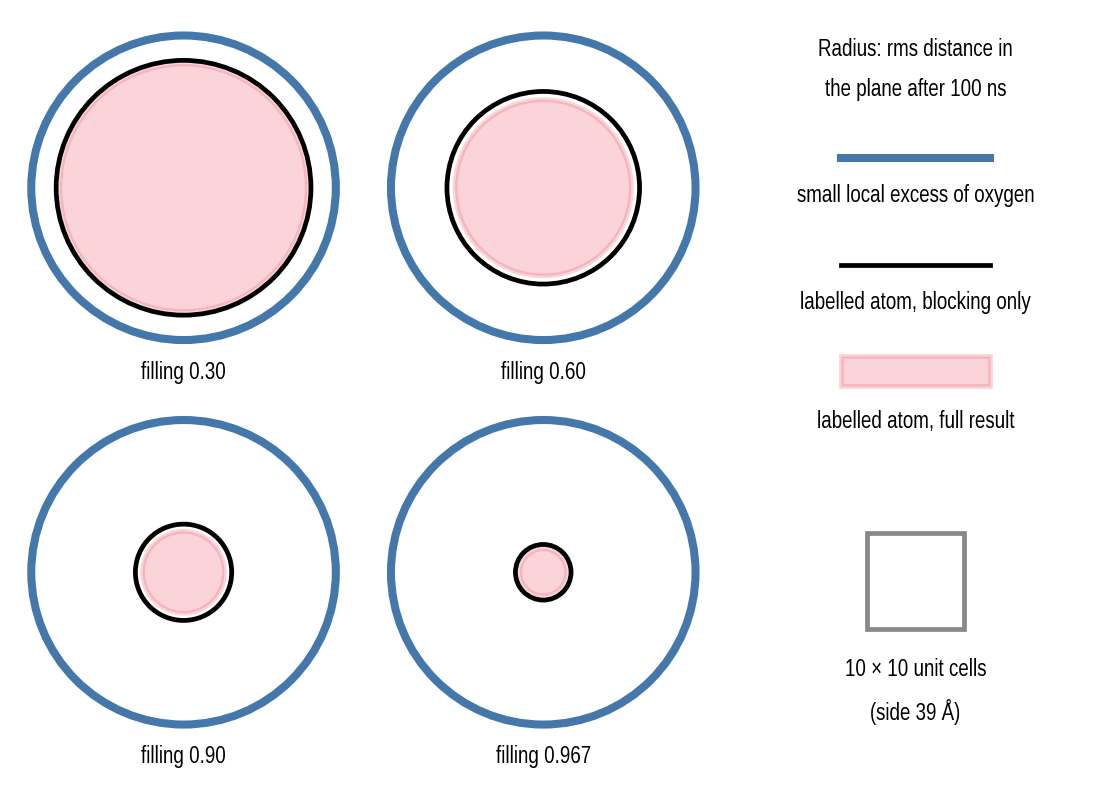

# What slows an oxygen atom?

The circles come from a lattice model of a perovskite oxide at 1000 K, with rough typical parameters and site blocking as the only interaction.

## Reading the radii

**1. Which spread ignores filling?**

The blue one. Fuller surroundings block hops both down and up a concentration gradient, and in the net flow the blocking terms cancel exactly.

**2. At filling 0.967, what costs the labelled atom most?**

Mean square distance goes as radius squared. Blue to black is a radius ratio of about 5.5, so blocking costs a factor of 30. Black to pink costs only about 1.4. This is memory: the site just left is empty, which favours hopping back.

## Setting the scale

**3. At what filling does blocking alone cost as little as that 1.4?**

Blocking costs $1/(1-\theta)$, with $\theta$ the filling. Setting this to 1.4 gives $\theta\approx0.3$: the blue–black step in the first panel matches the black–pink step in the last.

**4. When would the last pink disc reach the blue circle?**

Count how many pink radii fit into a blue one, square the number and multiply by 100 ns: about 4 µs. In a metallic oxide, electrons could roughly double the blue radius here, making that wait about four times longer.